\section*{Problem: the wafer share of thickness variance}

The thickness of a GaN epitaxial layer is measured at $n$ sites on each of $a$ wafers, with $a\ge 2$ and $n\ge 2$. Reading $j$ on wafer $i$ follows the balanced one-way random model
\begin{equation}
y_{ij}=\mu+A_i+e_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n .
\label{model}
\end{equation}
The wafer effects $A_i$ are normal with mean 0 and variance $\sigma_A^2\ge 0$. The site errors $e_{ij}$ are normal with mean 0 and variance $\sigma_E^2>0$. All $A_i$ and $e_{ij}$ are mutually independent. Let $\bar y_i$ be the mean of wafer $i$ and $\bar y$ the mean of all readings. The mean squares are
\begin{equation}
M_A=\frac{S_A}{d_A},\quad S_A=n\sum_{i}(\bar y_i-\bar y)^2,\qquad
M_E=\frac{S_E}{d_E},\quad S_E=\sum_{i,j}(y_{ij}-\bar y_i)^2,
\label{ms}
\end{equation}
with $d_A=a-1$ and $d_E=a(n-1)$. Write $F=M_A/M_E$ and $\theta=\sigma_A^2/\sigma_E^2$.

\begin{itemize}
\item[(a)] Find the joint distribution of $S_A$ and $S_E$. [6 marks]
\item[(b)] Derive an interval for $\theta$ with coverage probability $1-\alpha$. [5 marks]
\item[(c)] Convert it into an interval for the intraclass correlation $\rho$. [3 marks]
\item[(d)] For $a=9$ wafers and $n=5$ sites per wafer, a made-up data set gives $S_A=5120$ nm$^2$ and $S_E=5400$ nm$^2$. Evaluate both intervals for $\alpha=0.05$. [6 marks]
\end{itemize}

\section*{Solution}

\subsection*{(a) Distribution of the sums of squares}

\textbf{Lemma.} Let $X_1,\dots,X_r$ be independent normal variables with common mean $\nu$ and common variance $\tau^2$. Then $\sum_k(X_k-\bar X)^2$ is independent of $\bar X$ and is distributed as $\tau^2\chi^2_{r-1}$.

\textbf{Proof.} Choose an orthogonal matrix $H$ whose first row has all entries equal to $r^{-1/2}$, and set $Z=HX$. The vector $Z$ is jointly normal with covariance matrix $\tau^2HH^{T}=\tau^2 I$, so its components are independent. The first component is $Z_1=\sqrt r\,\bar X$. Every later row of $H$ is orthogonal to the first, so its entries sum to zero and $Z_2,\dots,Z_r$ have mean zero. Since $H$ preserves length,
\begin{equation}
\sum_{k=1}^{r}(X_k-\bar X)^2=\sum_{k=1}^{r}X_k^2-r\bar X^2=\sum_{k=1}^{r}Z_k^2-Z_1^2=\sum_{k=2}^{r}Z_k^2 .
\end{equation}
The right side is $\tau^2$ times a sum of $r-1$ squared independent standard normal variables, and it does not involve $Z_1$. This proves the lemma.

\textbf{Within wafers.} On wafer $i$ the terms $\mu$ and $A_i$ cancel from the deviations, so $y_{ij}-\bar y_i=e_{ij}-\bar e_i$. The lemma with $r=n$ and $\tau^2=\sigma_E^2$ shows that $\sum_j(e_{ij}-\bar e_i)^2$ is distributed as $\sigma_E^2\chi^2_{n-1}$ and is independent of $\bar e_i$. Different wafers have independent errors, so the degrees of freedom add:
\begin{equation}
S_E\sim\sigma_E^2\,\chi^2_{a(n-1)} .
\label{sse}
\end{equation}

\textbf{Between wafers.} The wafer means are $\bar y_i=\mu+A_i+\bar e_i$. They are independent and normal, with mean $\mu$ and variance $\sigma_A^2+\sigma_E^2/n$. The lemma with $r=a$, followed by multiplication by $n$, gives
\begin{equation}
S_A\sim(n\sigma_A^2+\sigma_E^2)\,\chi^2_{a-1} .
\label{ssa}
\end{equation}

\textbf{Independence.} $S_A$ is a function of the $A_i$ and $\bar e_i$. $S_E$ is a function of the deviations $e_{ij}-\bar e_i$, which enter through sums of squares independent of all $\bar e_i$ and of all $A_i$. Hence $S_A$ and $S_E$ are independent.

\subsection*{(b) Interval for the variance ratio}

Divide each mean square by its own scale factor. By (\ref{sse}), (\ref{ssa}) and independence, the ratio
\begin{equation}
W=\frac{M_A/(n\sigma_A^2+\sigma_E^2)}{M_E/\sigma_E^2}=\frac{F}{1+n\theta}
\label{pivot}
\end{equation}
is a quotient of two independent chi-square variables, each divided by its degrees of freedom. It therefore has the $F$ distribution with $d_A$ and $d_E$ degrees of freedom, which contains no unknown parameter.

Let $F_L$ and $F_U$ be the lower and upper quantiles of this distribution, defined by $P(W\le F_L)=\alpha/2$ and $P(W>F_U)=\alpha/2$. Since $W$ is continuous,
\begin{equation}
P\left(F_L\le\frac{F}{1+n\theta}\le F_U\right)=1-\alpha .
\end{equation}
All quantities in the bracket are positive with probability 1. Taking reciprocals reverses the inequalities, and multiplying by $F$ keeps their direction:
\begin{equation}
\frac{F}{F_U}\le 1+n\theta\le\frac{F}{F_L} .
\end{equation}
Subtracting 1 and dividing by $n$ gives the interval $\theta_L\le\theta\le\theta_U$ with
\begin{equation}
\theta_L=\frac1n\left(\frac{F}{F_U}-1\right),\qquad
\theta_U=\frac1n\left(\frac{F}{F_L}-1\right).
\label{theta}
\end{equation}
Each step is an equivalence, so the coverage probability equals $1-\alpha$ for every $\mu$, every $\sigma_A^2\ge0$ and every $\sigma_E^2>0$.

\textbf{Negative limits.} If $F<F_U$, then $\theta_L<0$. The true $\theta$ lies in $[0,\infty)$, so intersecting the interval with $[0,\infty)$ leaves the event of coverage unchanged, and with it the probability $1-\alpha$. If $F<F_L$, the intersection is empty.

\subsection*{(c) Interval for the intraclass correlation}

Two different sites on one wafer share $A_i$ and have independent errors. Their covariance is $\sigma_A^2$, and each reading has variance $\sigma_A^2+\sigma_E^2$. Their correlation is
\begin{equation}
\rho=\frac{\sigma_A^2}{\sigma_A^2+\sigma_E^2}=\frac{\theta}{1+\theta},
\end{equation}
which is also the wafer share of the total variance. The function $g(t)=t/(1+t)$ has derivative $1/(1+t)^2>0$ and so increases on $t>-1$. Because $F>0$ with probability 1, both limits in (\ref{theta}) exceed $-1/n\ge-1/2$ and lie in this range. Applying $g$ to the three members of $\theta_L\le\theta\le\theta_U$ gives an equivalent statement, with limits
\begin{equation}
\rho_L=\frac{\theta_L}{1+\theta_L}=\frac{F-F_U}{F+(n-1)F_U},\qquad
\rho_U=\frac{\theta_U}{1+\theta_U}=\frac{F-F_L}{F+(n-1)F_L} .
\label{rho}
\end{equation}
The coverage probability is again $1-\alpha$. Intersection with $[0,1)$ preserves it, by the argument in (b).

\subsection*{(d) Numerical illustration}

\textbf{Mean squares.} The degrees of freedom are $d_A=8$ and $d_E=36$. The data give $M_A=640$ nm$^2$ and $M_E=150$ nm$^2$, hence $F=4.267$.

\textbf{Quantiles.} Write $W=(X/d_A)/(Y/d_E)$ with independent $X\sim\chi^2_{d_A}$ and $Y\sim\chi^2_{d_E}$. Then $W>f$ means $X/2>c\,Y/2$, where $c=d_Af/d_E$. The variable $X/2$ has a gamma distribution with shape $d_A/2=4$ and unit scale. Repeated integration by parts gives
\begin{equation}
P(X/2>s)=\int_s^\infty\frac{u^3e^{-u}}{3!}\,du=e^{-s}\sum_{j=0}^{3}\frac{s^j}{j!} .
\end{equation}
The variable $Y/2$ has a gamma distribution with shape $m=d_E/2=18$ and unit scale. Set $s=cu$ and average over $u=Y/2$, using
\begin{equation}
\int_0^\infty\frac{u^{m+j-1}e^{-(1+c)u}}{\Gamma(m)}\,du=\frac{\Gamma(m+j)}{\Gamma(m)\,(1+c)^{m+j}} .
\end{equation}
With $z=c/(1+c)$ the upper tail probability becomes
\begin{equation}
P(W>f)=(1-z)^m\left[1+mz+\frac{m(m+1)}{2}z^2+\frac{m(m+1)(m+2)}{6}z^3\right].
\end{equation}
Setting this equal to $\alpha/2$ and to $1-\alpha/2$ and solving for $f$ gives
\begin{equation}
F_U=2.569,\qquad F_L=0.2592 .
\end{equation}

\textbf{Limits.} Equation (\ref{theta}) gives
\begin{equation}
\theta_L=0.132,\qquad \theta_U=3.09,
\end{equation}
and equation (\ref{rho}) gives
\begin{equation}
\rho_L=0.117,\qquad \rho_U=0.756 .
\end{equation}
Both lower limits are positive, so intersection with the admissible range changes nothing.

The conversion of $F$ into limits for $\rho$ by equation (\ref{rho}) is plotted for $a=9$, $n=5$ and $\alpha=0.05$, before intersection with $[0,1)$. The lower limit crosses zero at $F=F_U=2.569$, and the observed ratio $F=4.267$ lies above this value. The vertical distance between the curves at the observed ratio is the width of the interval for $\rho$.

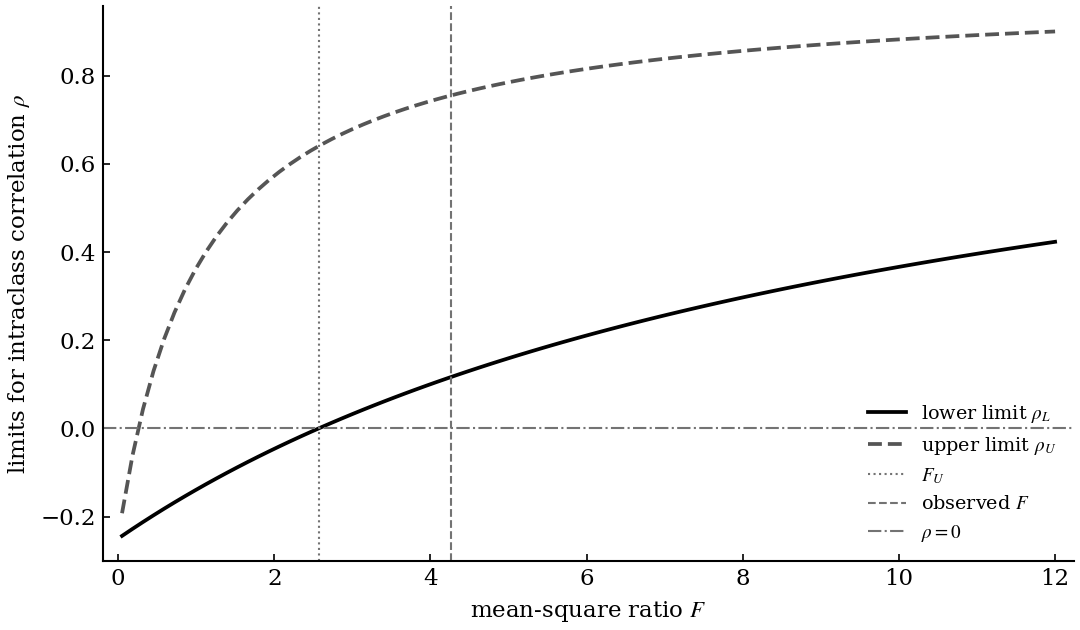

\textbf{Answer.} Under the stated normal random model, the 95\% confidence interval for the wafer share of the thickness variance runs from 11.7\% to 75.6\%. The corresponding interval for $\sigma_A^2/\sigma_E^2$ runs from 0.132 to 3.09.